\textbf{Lecturer.} A polishing particle has stripped the passive film from a flat disc of radius $a$. The disc is the bare spot. The film around it passes no current, and electrolyte of uniform conductivity $k$ fills the half-space $z>0$ above. Current from metal to electrolyte counts as positive. The solution potential $\varphi$ is zero far away, where the current is collected. The applied overpotential $V$ is the metal potential relative to that far solution, less its value at equilibrium, so a point on the disc feels the local overpotential $V-\varphi$. The local Tafel law is
\begin{equation}
i=j\,e^{(V-\varphi)/b},
\label{tafel}
\end{equation}
where $b$ is the potential step that changes the current by a factor $e$. The claim to be derived is
\begin{equation}
I=\frac{b}{r}\,W(\Lambda),\qquad \Lambda=\frac{\pi a^2 j r}{b}\,e^{V/b},\qquad r=\frac{1}{4ka},
\label{claim}
\end{equation}
where $W(\Lambda)$ is the Lambert function, the positive solution $w$ of $we^w=\Lambda$ for $\Lambda>0$. The approximation behind it gives the solution a single potential $u$ over the whole disc.

\textbf{Student.} Why should a spot have a resistance at all? The electrolyte has no finite length to put into a resistance formula.

\textbf{Lecturer.} The current spreads as it leaves, and that makes the resistance finite.

\section*{First route: point sources and a current balance}

\textbf{Lecturer.} Let a current $dI$ enter the electrolyte at one point of the plane. It spreads over hemispheres of area $2\pi s^2$, so the field at distance $s$ is $dI/(2\pi k s^2)$ and the potential is
\begin{equation}
d\varphi=\frac{dI}{2\pi k s}.
\label{point}
\end{equation}
The field is radial. It therefore runs along the plane at every other point of the plane, and no current crosses the film. A sum of such sources on the disc satisfies Laplace's equation and the insulating condition. What remains is to choose the source density so that the disc has one potential. Try
\begin{equation}
i(\rho)=\frac{I}{2\pi a\sqrt{a^2-\rho^2}},\qquad \rho<a.
\label{density}
\end{equation}
Its integral over the disc is
\begin{equation}
\int_0^a i(\rho)\,2\pi\rho\,d\rho=\frac{I}{a}\int_0^a\frac{\rho\,d\rho}{\sqrt{a^2-\rho^2}}=I .
\end{equation}

\textbf{Student.} That density diverges at the rim. Why should it give a constant potential, and at an off-centre point too?

\textbf{Lecturer.} Take any point $P$ inside the disc and use polar coordinates $(s,\theta)$ about it. The area element is $s\,ds\,d\theta$, and its factor $s$ cancels the $1/s$ in (\ref{point}). Opposite directions from $P$ join into one full chord, so
\begin{equation}
\varphi(P)=\frac{1}{2\pi k}\int_0^{\pi}d\theta\int_{\text{chord}} i\,dt ,
\end{equation}
where $t$ is measured along the chord from its midpoint. If the chord has half-length $h$ and lies at distance $p$ from the centre, then $a^2=h^2+p^2$ and $\rho^2=p^2+t^2$. Hence $a^2-\rho^2=h^2-t^2$, and
\begin{equation}
\int_{-h}^{h}\frac{dt}{\sqrt{h^2-t^2}}=\pi
\end{equation}
whatever $h$ is. Each chord through $P$ contributes equally, and
\begin{equation}
\varphi(P)=\frac{1}{2\pi k}\cdot\pi\cdot\frac{I}{2\pi a}\cdot\pi=\frac{I}{4ka}=rI .
\label{resistance}
\end{equation}
The position of $P$ has dropped out.

\textbf{Student.} You guessed the density. Could another one give the same disc potential and a different current?

\textbf{Lecturer.} Suppose two fields of finite dissipation did. Their difference $\delta$ vanishes on the disc and at infinity, and has no normal derivative on the film. Green's identity then gives $\int|\nabla\delta|^2\,d^3x=0$, so $\delta$ is constant, and the constant is zero. The guess is the solution.

\textbf{Student.} Then I object to the next step. If $\varphi=u$ everywhere on the disc, the Tafel law gives a uniform current density. Equation (\ref{density}) is not uniform. You can't have both.

\textbf{Lecturer.} Correct, and this is where the approximation enters. We give up the local equality of the two densities and require equality of the two total currents. The kinetics supply $\pi a^2 j\,e^{(V-u)/b}$, the electrolyte carries $u/r$, and both are set equal to $I$:
\begin{equation}
I=\pi a^2 j\,e^{(V-rI)/b}.
\label{balance}
\end{equation}
Put $w=rI/b$. Multiplying (\ref{balance}) by $r/b$ gives
\begin{equation}
w=\frac{\pi a^2 j r}{b}\,e^{V/b}e^{-w}
\quad\Longrightarrow\quad we^{w}=\Lambda .
\end{equation}
For $w>0$ the left side rises from zero without bound, so there is one solution, $w=W(\Lambda)$. Then $I=bw/r$ is (\ref{claim}).

\section*{Second route: minimising a functional}

\textbf{Student.} Matching totals looks arbitrary. Why not match the densities at the centre instead?

\textbf{Lecturer.} Let us start again and assume no balance of totals. Neither the source density nor the resistance from the first route will be used. For any potential that falls off at least as fast as the inverse distance, define
\begin{equation}
F[\varphi]=\frac{k}{2}\int_{z>0}|\nabla\varphi|^2\,d^3x+bj\int_{\text{disc}}e^{(V-\varphi)/b}\,dS .
\label{functional}
\end{equation}
Change $\varphi$ by a small $\delta$ that falls off in the same way. The outward normal of the electrolyte at $z=0$ points along $-z$, so integration by parts gives
\begin{equation}
\delta F=-k\int\delta\,\nabla^2\varphi\,d^3x
-k\int_{z=0}\delta\,\partial_z\varphi\,dS
-j\int_{\text{disc}}\delta\,e^{(V-\varphi)/b}\,dS .
\end{equation}
The surface term at infinity vanishes, because the area grows as the square of the distance and the integrand falls as its cube. Requiring $\delta F=0$ for every $\delta$ yields Laplace's equation in the electrolyte, $\partial_z\varphi=0$ on the film, and $-k\,\partial_z\varphi=j\,e^{(V-\varphi)/b}$ on the disc. That is the full problem, with the Tafel law obeyed point by point.

\textbf{Student.} Stationary, perhaps. Is it a minimum?

\textbf{Lecturer.} Let $\varphi$ solve the full problem and add a $\delta$ of any size. The first-order terms cancel, leaving
\begin{equation}
F[\varphi+\delta]-F[\varphi]=\frac{k}{2}\int|\nabla\delta|^2d^3x
+bj\int_{\text{disc}}e^{(V-\varphi)/b}\left(e^{-\delta/b}-1+\frac{\delta}{b}\right)dS .
\end{equation}
Since $e^{-x}\ge 1-x$, neither term is negative. The solution is a minimum.

Now restrict the competition to fields with one value $u$ on the disc. The second term of (\ref{functional}) becomes $\pi a^2bj\,e^{(V-u)/b}$. For the first we need the smallest value at given $u$. Use oblate spheroidal coordinates, with azimuth $\psi$ and
\begin{equation}
\rho=a\sqrt{(1+\zeta^2)(1-\mu^2)},\qquad z=a\zeta\mu,\qquad \zeta\ge0,\quad 0\le\mu\le1 .
\end{equation}
The disc is $\zeta=0$, the film is $\mu=0$, and infinity is $\zeta\to\infty$.

\textbf{Student.} Show me what the coordinates do to the integral.

\textbf{Lecturer.} The volume element is $a^3(\zeta^2+\mu^2)\,d\zeta\,d\mu\,d\psi$. The $\zeta$ part of $|\nabla\varphi|^2$ is $(1+\zeta^2)(\partial_\zeta\varphi)^2/[a^2(\zeta^2+\mu^2)]$. In the product the factor $\zeta^2+\mu^2$ cancels. The parts from $\mu$ and $\psi$ are not negative, so dropping them gives a lower bound:
\begin{equation}
\frac{k}{2}\int|\nabla\varphi|^2d^3x\ \ge\ \frac{ka}{2}\int_0^{2\pi}d\psi\int_0^1d\mu\int_0^\infty(1+\zeta^2)(\partial_\zeta\varphi)^2\,d\zeta .
\end{equation}
Along each line of fixed $\mu$ and $\psi$ the potential falls from $u$ to zero. The Cauchy--Schwarz inequality then says
\begin{equation}
u^2=\left(\int_0^\infty\partial_\zeta\varphi\,d\zeta\right)^2
\le\int_0^\infty\frac{d\zeta}{1+\zeta^2}\int_0^\infty(1+\zeta^2)(\partial_\zeta\varphi)^2d\zeta
=\frac{\pi}{2}\int_0^\infty(1+\zeta^2)(\partial_\zeta\varphi)^2d\zeta .
\end{equation}
The innermost integral is therefore at least $2u^2/\pi$, and the gradient term is at least
\begin{equation}
\frac{ka}{2}\cdot2\pi\cdot\frac{2u^2}{\pi}=2kau^2 .
\label{energy}
\end{equation}

\textbf{Student.} A lower bound is not a minimum until some field reaches it.

\textbf{Lecturer.} The field $\varphi=u\left(1-\frac{2}{\pi}\arctan\zeta\right)$ reaches it. It has no $\mu$ or $\psi$ dependence, and its derivative is proportional to $1/(1+\zeta^2)$, the condition for equality in Cauchy--Schwarz. It also falls off as the inverse distance. What remains is a function of one number,
\begin{equation}
F(u)=2kau^2+\pi a^2bj\,e^{(V-u)/b},
\label{Fu}
\end{equation}
with
\begin{equation}
F'(u)=4kau-\pi a^2j\,e^{(V-u)/b},\qquad
F''(u)=4ka+\frac{\pi a^2j}{b}\,e^{(V-u)/b}>0 .
\end{equation}
The first derivative is negative at $u=0$ and positive for large $u$, so there is one minimum. Setting $u=bw$ in $F'(u)=0$ gives
\begin{equation}
we^w=\frac{\pi a j}{4kb}\,e^{V/b}=\Lambda ,
\label{second}
\end{equation}
and again $w=W(\Lambda)$.

\textbf{Student.} You have a potential, not a current. And you promised not to assume that the totals match.

\textbf{Lecturer.} The current comes from the minimum value. At the minimum the exponential term of (\ref{Fu}) equals $b\cdot4kau$, so
\begin{equation}
F_*(V)=2kab^2\,(w^2+2w).
\end{equation}
In (\ref{functional}) the explicit derivative with respect to $V$ is the integral of the Tafel density over the disc, which is the total current. At the minimum a change of $u$ contributes nothing to first order, so $I=dF_*/dV$. The logarithm of (\ref{second}) reads $w+\ln w=V/b+\text{constant}$, hence $dw/dV=w/[b(1+w)]$ and
\begin{equation}
I=4kab^2(1+w)\,\frac{dw}{dV}=4kab\,W(\Lambda)=\frac{b}{r}\,W(\Lambda).
\end{equation}
The condition $F'(u)=0$ is the balance of totals. The minimisation has produced it, and this answers your question about the centre: matching there would not minimise $F$ among fields with uniform disc potential.

\textbf{Student.} Does this tell me which way the approximation errs?

\textbf{Lecturer.} It does so for the current accumulated over overpotential. Let $I_{\rm f}$ and $F_{\rm f}$ belong to the full problem. The same argument gives $I_{\rm f}=dF_{\rm f}/dV$. The full minimum is taken over a larger class of fields, so $0\le F_{\rm f}\le F_*$. With (\ref{tafel}) continued to all $V$, $F_*$ tends to zero as $V\to-\infty$, and so does $F_{\rm f}$. Therefore
\begin{equation}
\int_{-\infty}^{V}I_{\rm f}\,dV'\ \le\ \int_{-\infty}^{V}I\,dV' .
\label{bound}
\end{equation}
This integral cannot be underestimated by the formula.

\section*{The ohmic limit and a small spot}

\textbf{Student.} Where is the ohmic limit in a Lambert function?

\textbf{Lecturer.} Write $I_0=\pi a^2j$ and take the logarithm of (\ref{balance}):
\begin{equation}
V=rI+b\ln\frac{I}{I_0}.
\label{sum}
\end{equation}
The right side increases with $I$ and equals $rI_0$ at $I=I_0$. If $V>rI_0$, then $I>I_0$, the logarithm is positive, and $I<V/r=4kaV$. That is the ceiling. Dividing (\ref{sum}) by $rI$ and letting $V$ grow gives $V/(rI)\to1$, because $\ln I$ grows more slowly than $I$. The current approaches the ceiling in ratio. In the opposite limit $\Lambda\to0$, $W(\Lambda)/\Lambda\to1$ and $I$ approaches the kinetic current $I_0e^{V/b}$.

\textbf{Student.} Give me a spot and some numbers.

\textbf{Lecturer.} Take a model nanoscratch spot of diameter 100 nm, so $a$ is 50 nm, in electrolyte of conductivity 1 S/m. Assume $b$ = 50 mV and $j$ = 10 A/m$^2$. The results below belong to this model. The spreading resistance is 5 M$\Omega$, and three overpotentials give

\begin{center}
\begin{tabular}{ccccc}
$V$ (V) & $rI$ (mV) & $I$ (nA) & $V/r$ (nA) & $I/(I_0e^{V/b})$\\
\hline
0.3 & 0.158 & 0.0316 & 60 & 0.997\\
0.6 & 33.0 & 6.60 & 120 & 0.517\\
1.0 & 320 & 63.9 & 200 & 0.00168
\end{tabular}
\end{center}

The last column is the fraction of the kinetic current that survives the potential drop in the electrolyte. By (\ref{balance}) it equals $e^{-rI/b}$.

\textbf{Student.} Is there a natural point at which the electrolyte takes over?

\textbf{Lecturer.} Differentiate (\ref{sum}):
\begin{equation}
\frac{dV}{dI}=r+\frac{b}{I}.
\end{equation}
The two differential resistances are equal when $rI=b$, that is, when $w=1$ and $\Lambda=e$. The overpotential there is
\begin{equation}
V_1=b\left(1+\ln\frac{4kb}{\pi a j}\right),
\end{equation}
which is 0.638 V for this spot. Above it the electrolyte has the larger differential resistance.

The current follows the kinetic line at low overpotential, has bent away from it by $V_1$, and then climbs slowly beneath the ohmic ceiling, of which it has reached a fraction 0.32 at 1.0 V. The plot shows $I$ from (\ref{claim}) against $V$, together with the two limits $I_0e^{V/b}$ and $V/r$, for the same spot of diameter 100 nm with $k$ = 1 S/m, $b$ = 50 mV and $j$ = 10 A/m$^2$.

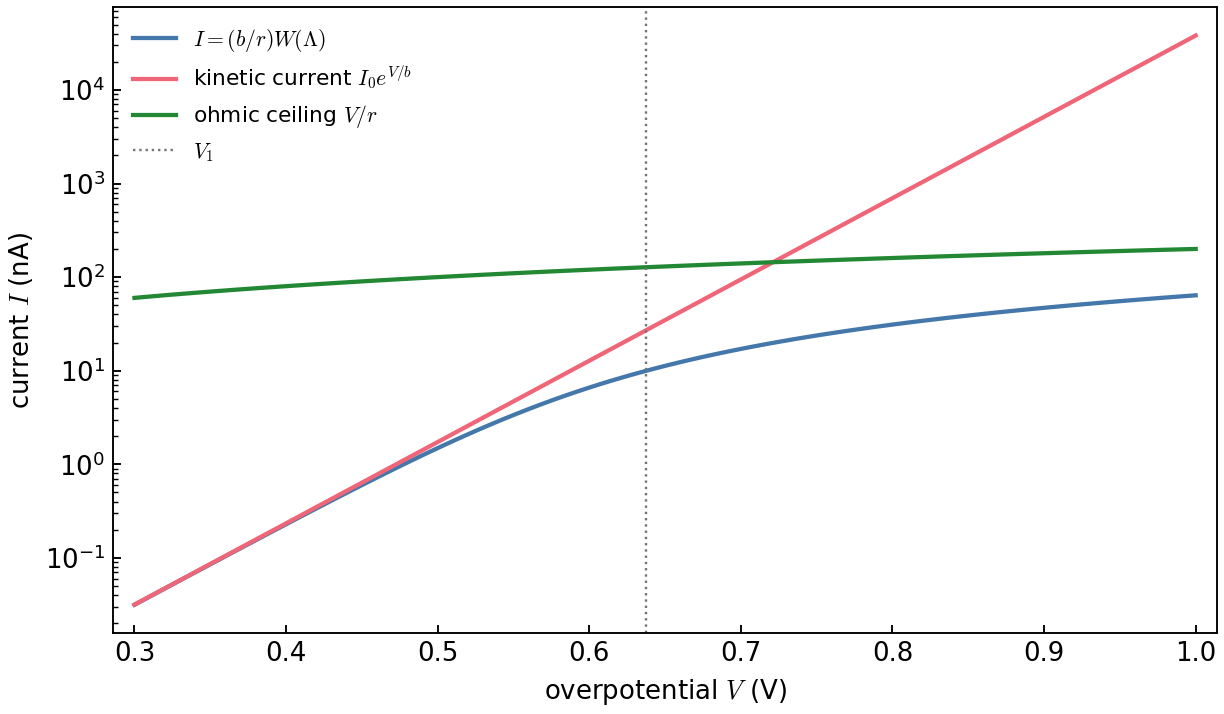

\textbf{Student.} A smaller spot has a larger $r$. Shouldn't the electrolyte take over sooner?

\textbf{Lecturer.} The resistance grows as $1/a$, but the kinetic current falls as $a^2$. Their product falls as $a$, so halving the radius raises $V_1$ by $b\ln2$. The ceiling on the mean current density, $V/(\pi a^2r)$, doubles, because $a^2r$ is proportional to $a$.

\section*{What each route assumes}

\textbf{Student.} Separate the assumptions for me. What do the routes share?

\textbf{Lecturer.} They share the physical model:
\begin{itemize}
\item a flat circular disc in an insulating plane, with electrolyte extending far beyond $a$ and current collected far away;
\item constant $k$, no concentration gradients, and steady current without interfacial charging;
\item a bare area that stays fixed, with the same $j$ and $b$ at each of its points, and no reverse reaction in (\ref{tafel});
\item one solution potential over the disc.
\end{itemize}

The first route adds two things. It uses conservation of current as a balance of totals, in place of the local balance that a uniform potential cannot satisfy. It also uses the uniqueness of the potential problem, to justify the trial density.

The second route assumes neither a current distribution nor a balance of totals. It needs potentials for which $F$ is finite and which fall off at infinity, and it selects $u$ by minimising $F$. For that it needs a kinetic law that can be integrated over potential to give the surface term. The minimum property rests on that term being convex, as it is for the Tafel exponential.

\textbf{Student.} So the uniform potential is a closure in the first route and a restricted set of trial fields in the second.

\textbf{Lecturer.} Yes. The first route shows what the approximation gives up, the local match of current densities. The second shows why the totals are the quantities to match, and it supplies the inequality (\ref{bound}).